# Mean-voltage identity for the Kelvin contact

## Problem

A TiSi₂ film contacts a thin doped silicon layer over the rectangle $0<x<L$, $0<y<W$. A current $I$ enters the silicon under the contact through the edge $x=0$, crosses the interface and leaves through the silicide. A Kelvin structure measures the voltage between a tap on the silicon and a tap on the silicide, and converts it to a contact resistivity.

**Model and conventions**

- The silicide is an equipotential. Its potential is the zero of voltage, so $V(x,y)$ is the semiconductor-to-metal voltage at a point of the contact.
- The interface is ohmic with uniform contact resistivity $\rho_c$. The current density from silicon to silicide is $J=V/\rho_c$.
- The silicon is a sheet of uniform sheet resistance $R_s$, with no potential drop through its depth.
- The edges $x=L$ and $y=0$ are insulated. The edge $y=W$ is insulated in parts 1 to 3 and carries a voltage arm in part 4.
- In parts 1 to 3 and 5 the current enters uniformly along the edge $x=0$.
- Taps draw no net current. In parts 2, 3 and 5 they are ideal probes that leave $V$ undisturbed.

**Data for contact A**

| Quantity | Value | Status |
|---|---|---|
| Current $I$ | 1 mA | given |
| Contact length $L$, along the current | 3000 nm | given |
| Contact width $W$ | 2000 nm | given |
| Contact resistivity $\rho_c$ | 10⁻⁷ Ω cm² | assumed |
| Sheet resistance $R_s$ | 100 Ω | assumed |

The two assumed values define a model contact, and the results below belong to that model.

**Tasks**

1. Show that the area average of $V$ equals $I\rho_c/A$, with $A=LW$, for any current crowding. Evaluate it for contact A.
2. Find $V(x)$ and the contact resistivity that a Kelvin measurement would report with the silicon tap at the front edge, at the rear edge, or averaging over the front or rear half of the contact.
3. Find the position at which a point tap reads the average. By how much does the reading fall if the tap sits 10 nm too far to the rear?
4. A silicon voltage arm now joins the whole side $y=W$, $0<x<L$. Find its reading for an arbitrary distribution of the entering current along the edge $x=0$. Evaluate it for uniform entry, and for entry through one half of the edge.
5. Contact B has the same $I$, $L$ and $W$, but unknown $\rho_c$ and $R_s$. Its front-edge and rear-edge taps read 20.0 mV and 0.050 mV (made-up readings). Find $\rho_c$, the transfer length and $R_s$.

## Solution

### 1. The identity

All the current that enters the silicon under the contact leaves through the interface, because the other edges are insulated and a tap draws no net current. Charge conservation therefore gives

$$
I=\int_A J\,dA=\frac{1}{\rho_c}\int_A V\,dA .
$$

The factor $1/\rho_c$ stands outside the integral because $\rho_c$ is uniform. Division by $A$ gives the mean-voltage identity

$$
\boxed{\;\bar V\equiv\frac1A\int_A V\,dA=\frac{I\rho_c}{A}\;}
$$

The sheet resistance, the shape of the contact and the distribution of $J$ do not appear. Crowding changes where $V$ is large and where it is small, but leaves the average fixed.

The equipotential premise has a specific role. If the metal potential $V_m$ varied over the contact, the same steps would give the average of the local difference $V_s-V_m$, where $V_s$ is the silicon potential. With an equipotential metal, one tap on the silicide supplies the reference for every point of the contact.

A Kelvin measurement with tap voltage $V_K$ reports

$$
\rho_K=\frac{V_K A}{I}=\rho_c\,\frac{V_K}{\bar V}.
$$

Hence $\rho_K=\rho_c$ if and only if $V_K=\bar V$. The identity guarantees the average, but not that the voltmeter receives it.

For contact A the area is $A=LW=$ 6.00 × 10⁻⁸ cm². The product $I\rho_c$ is 1.00 × 10⁻¹⁰ V cm², so

$\bar V=I\rho_c/A=$ 1.67 mV.

### 2. Voltage profile and four taps

With uniform entry, $V$ depends on $x$ alone. The sheet current in the $+x$ direction is

$$
i(x)=-\frac{W}{R_s}\frac{dV}{dx}.
$$

The strip between $x$ and $x+dx$ loses the current $(V/\rho_c)W\,dx$ to the silicide, so

$$
\frac{di}{dx}=-\frac{W V}{\rho_c}
\quad\Rightarrow\quad
\frac{d^2V}{dx^2}=\frac{V}{L_T^2},\qquad L_T=\sqrt{\frac{\rho_c}{R_s}} .
$$

The ratio $\rho_c/R_s$ has the unit Ω cm²/Ω = cm², so $L_T$ is a length, the transfer length. For contact A, $\rho_c/R_s=$ 1.00 × 10⁻⁹ cm² and $L_T=$ 316 nm.

The boundary conditions are $i(0)=I$ and $i(L)=0$. The second selects $V\propto\cosh[(L-x)/L_T]$, and the first fixes the amplitude:

$$
V(x)=\frac{I R_s L_T}{W}\,\frac{\cosh[(L-x)/L_T]}{\sinh(L/L_T)} .
$$

Let $u=L/L_T$. Since $R_sL_T=\rho_c/L_T$, the prefactor equals $u\,I\rho_c/(LW)=u\bar V$, and the profile becomes

$$
\frac{V(x)}{\bar V}=\frac{u\cosh[u(1-x/L)]}{\sinh u}.
$$

Its integral over $x/L$ from 0 to 1 is $\sinh u/\sinh u=1$, which agrees with part 1.

For contact A, $u=$ 9.49. Crowding is strong: the current that crosses the interface within the first transfer length is the fraction

$$
1-\frac{i(L_T)}{I}=1-\frac{\sinh(u-1)}{\sinh u},
$$

which is 0.632 of the total, although that strip covers 0.105 of the area.

The edge taps follow from $x=0$ and $x=L$. For a tap that averages over the rear half, integration of the profile gives

$$
\frac{2}{L}\int_{L/2}^{L}\frac{V}{\bar V}\,dx=\frac{2\sinh(u/2)}{\sinh u}=\frac{1}{\cosh(u/2)} .
$$

The averages over the two halves must have the mean $\bar V$, so the front half gives $2-1/\cosh(u/2)$.

| Silicon tap | $V_K/\bar V=\rho_K/\rho_c$ | Ratio for A | $V_K$ (mV) | $\rho_K$ (Ω cm²) |
|---|---|---|---|---|
| Front edge | $u\coth u$ | 9.49 | 15.8 | 9.49 × 10⁻⁷ |
| Front-half average | $2-1/\cosh(u/2)$ | 1.98 | 3.30 | 1.98 × 10⁻⁷ |
| Whole-area average | $1$ | 1 | 1.67 | 10⁻⁷ |
| Rear-half average | $1/\cosh(u/2)$ | 0.0174 | 0.0290 | 1.74 × 10⁻⁹ |
| Rear edge | $u/\sinh u$ | 0.00144 | 0.00240 | 1.44 × 10⁻¹⁰ |

All five rows describe the same contact carrying the same current. The limit $L\gg L_T$ shows how the edge taps go wrong. At the front, $u\coth u\to u$, so

$$
\rho_K\to\rho_c\frac{L}{L_T}=L\sqrt{\rho_cR_s}.
$$

The reported value then grows in proportion to the contact length and depends on the sheet resistance. At the rear, $u/\sinh u\to 2u\,e^{-u}$, so the reported value falls nearly exponentially with length.

Contact length $L$ is varied in the plot of $\rho_K/\rho_c$ for the different taps, with $\rho_c=$ 10⁻⁷ Ω cm² and $R_s=$ 100 Ω held fixed. On the shortest contacts all taps report nearly the true $\rho_c$. As the contact is lengthened, the front-edge value keeps rising and the front-half value levels off near twice $\rho_c$, while both rear values fall, the rear-edge one faster.

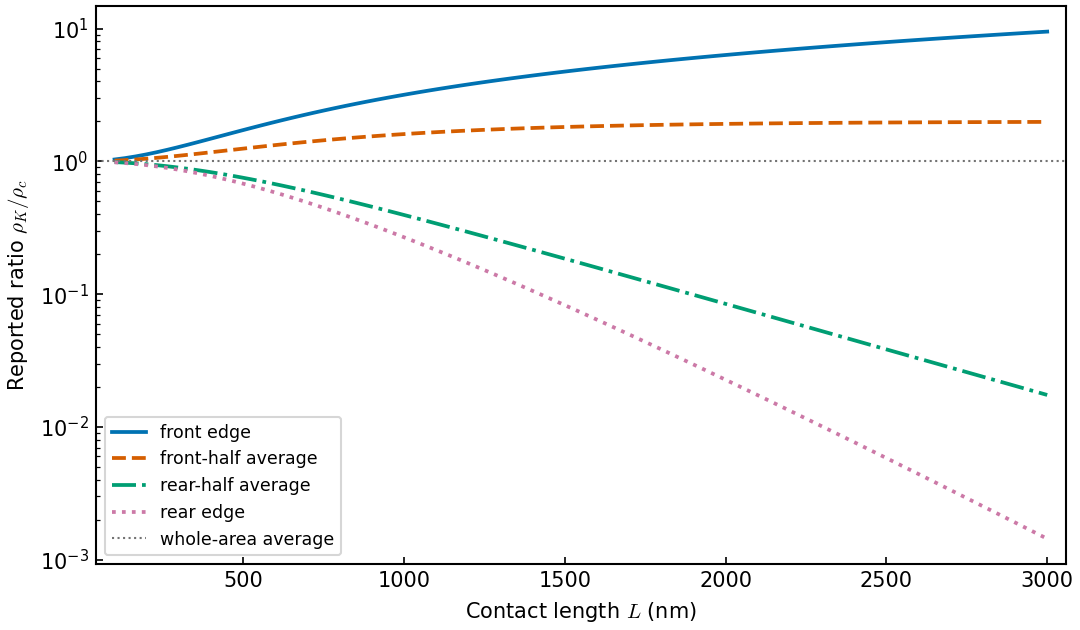

### 3. The point that reads the average

The profile falls steadily from the front edge to the rear edge. Setting $V(x_*)=\bar V$ gives

$$
\cosh\frac{L-x_*}{L_T}=\frac{\sinh u}{u}
\quad\Rightarrow\quad
x_*=L-L_T\,\operatorname{arcosh}\!\left(\frac{\sinh u}{u}\right).
$$

A solution exists for every $u>0$, because $1<\sinh u/u<\cosh u$. For $u\gg1$, $\sinh u\to e^u/2$ and $\operatorname{arcosh}z\to\ln 2z$, so $x_*\to L_T\ln(L/L_T)$. The point moves away from the front edge as the contact is lengthened, but by a shrinking fraction of $L$.

For contact A, $x_*=$ 711 nm, or 0.237 of the contact length. The local voltage exceeds the average in front of this point and lies below it behind.

A tap displaced by $\delta$ to the rear reads

$$
\frac{V(x_*+\delta)}{\bar V}=\frac{\cosh[(L-x_*-\delta)/L_T]}{\cosh[(L-x_*)/L_T]} .
$$

With $\delta=$ 10 nm the reading falls by 3.11 %. The reported $\rho_K$ falls by the same percentage. Correct placement requires $L_T$ as well as $L$.

### 4. An arm along the whole side

The arm occupies $0<x<L$, $y>W$. It is a uniform silicon sheet without silicide, has insulated sides and carries no net current. Its voltage is read far from the contact. Local currents may enter the arm at one part of the mouth and return at another, so $V$ near the mouth depends on both coordinates.

Let $g(y)$ be the current per unit width that enters through the edge $x=0$ with the arm in place, so that $\int_0^W g\,dy=I$. Under the contact, sheet conduction and loss to the silicide give

$$
\frac{\partial^2V}{\partial x^2}+\frac{\partial^2V}{\partial y^2}=\frac{V}{L_T^2},
\qquad
\left.\frac{\partial V}{\partial x}\right|_{x=0}=-R_s\,g(y),
\qquad
\left.\frac{\partial V}{\partial x}\right|_{x=L}=0 .
$$

Define the average along the current direction, $m(y)=\frac1L\int_0^L V\,dx$. Averaging the equation over $x$ turns the first term into $R_s g/L$, and

$$
\frac{d^2m}{dy^2}-\frac{m}{L_T^2}=-\frac{R_s\,g(y)}{L}.
$$

The insulated edge gives $m'(0)=0$. The arm takes no net current, which gives $m'(W)=0$ whatever currents circulate at its mouth.

**What the voltmeter receives.** In the arm there is no loss to the silicide and the sides are insulated, so $m''=0$. With zero net current $m'=0$, and $m$ keeps its mouth value $m(W)$ along the whole arm. The variations of $V$ across the arm have the form $\cos(n\pi x/L)\,e^{-n\pi(y-W)/L}$ with $n\ge1$ and die out with distance. The far reading is therefore $V_K=m(W)$, the average over the mouth.

**Solving for $m(W)$.** Multiply the equation for $m$ by $\cosh(y/L_T)$ and integrate from 0 to $W$. Two integrations by parts leave boundary terms:

$$
\left[m'\cosh\frac{y}{L_T}-\frac{m}{L_T}\sinh\frac{y}{L_T}\right]_0^W
=-\frac{m(W)}{L_T}\sinh\frac{W}{L_T}
=-\frac{R_s}{L}\int_0^W g\cosh\frac{y}{L_T}\,dy .
$$

With $w=W/L_T$ and $R_sL_T/L=w\bar V/I$, this becomes

$$
\boxed{\;\frac{V_K}{\bar V}=\frac{w}{\sinh w}\,\frac1I\int_0^W g(y)\cosh\frac{y}{L_T}\,dy\;}
$$

The weight $\cosh(y/L_T)$ is largest at the mouth, so current that enters close to the arm counts more than current that enters far from it.

**Uniform entry.** For $g=I/W$ the integral divided by $I$ is $\sinh w/w$, and $V_K=\bar V$. The arm senses the area average for any ratio $L/L_T$, even though the current is crowded along $x$. It reads 1.67 mV on contact A and returns the assumed $\rho_c$.

**Entry through one half of the edge.** Let $g=2I/W$ on one half and zero on the other. Then

$$
\frac{V_K}{\bar V}=\frac{1}{\cosh(w/2)}\ \text{(far half)},\qquad
\frac{V_K}{\bar V}=2-\frac{1}{\cosh(w/2)}\ \text{(half next to the arm)}.
$$

For contact A, $w=$ 6.32. The readings are:

- far half: 0.141 mV, a ratio of 0.0845;
- half next to the arm: 3.19 mV, a ratio of 1.92.

The identity of part 1 holds in both cases, since the area average is still 1.67 mV. What fails is the equality between the average over the mouth and the average over the area. Within this model, a full-side arm tolerates crowding along the current direction, while uneven entry across the width can spoil its reading.

### 5. The average from two edge taps

Let $V_F$ and $V_R$ be the front-edge and rear-edge readings. Part 2 gives

$$
V_F=\bar V\,u\coth u,\qquad V_R=\frac{\bar V\,u}{\sinh u}.
$$

Their ratio is $V_F/V_R=\cosh u$. Because $\coth^2u-1/\sinh^2u=1$, the difference of their squares is $V_F^2-V_R^2=\bar V^2u^2$. Both unknowns follow:

$$
u=\operatorname{arcosh}\frac{V_F}{V_R},\qquad
\boxed{\;\bar V=\frac{\sqrt{V_F^2-V_R^2}}{\operatorname{arcosh}(V_F/V_R)}\;}
$$

No value of $R_s$ is needed. For contact B:

- $V_F/V_R=$ 400, so $u=$ 6.68;
- $\bar V=$ 2.99 mV;
- $\rho_c=\bar VA/I=$ 1.80 × 10⁻⁷ Ω cm²;
- $L_T=L/u=$ 449 nm;
- $R_s=\rho_c/L_T^2=$ 89.1 Ω.

The front reading inserted directly into $V_KA/I$ would give 1.20 × 10⁻⁶ Ω cm², and the rear reading 3.00 × 10⁻⁹ Ω cm². The two values bracket $\rho_c$, because the voltage falls steadily from front to rear and its average lies between the edge values.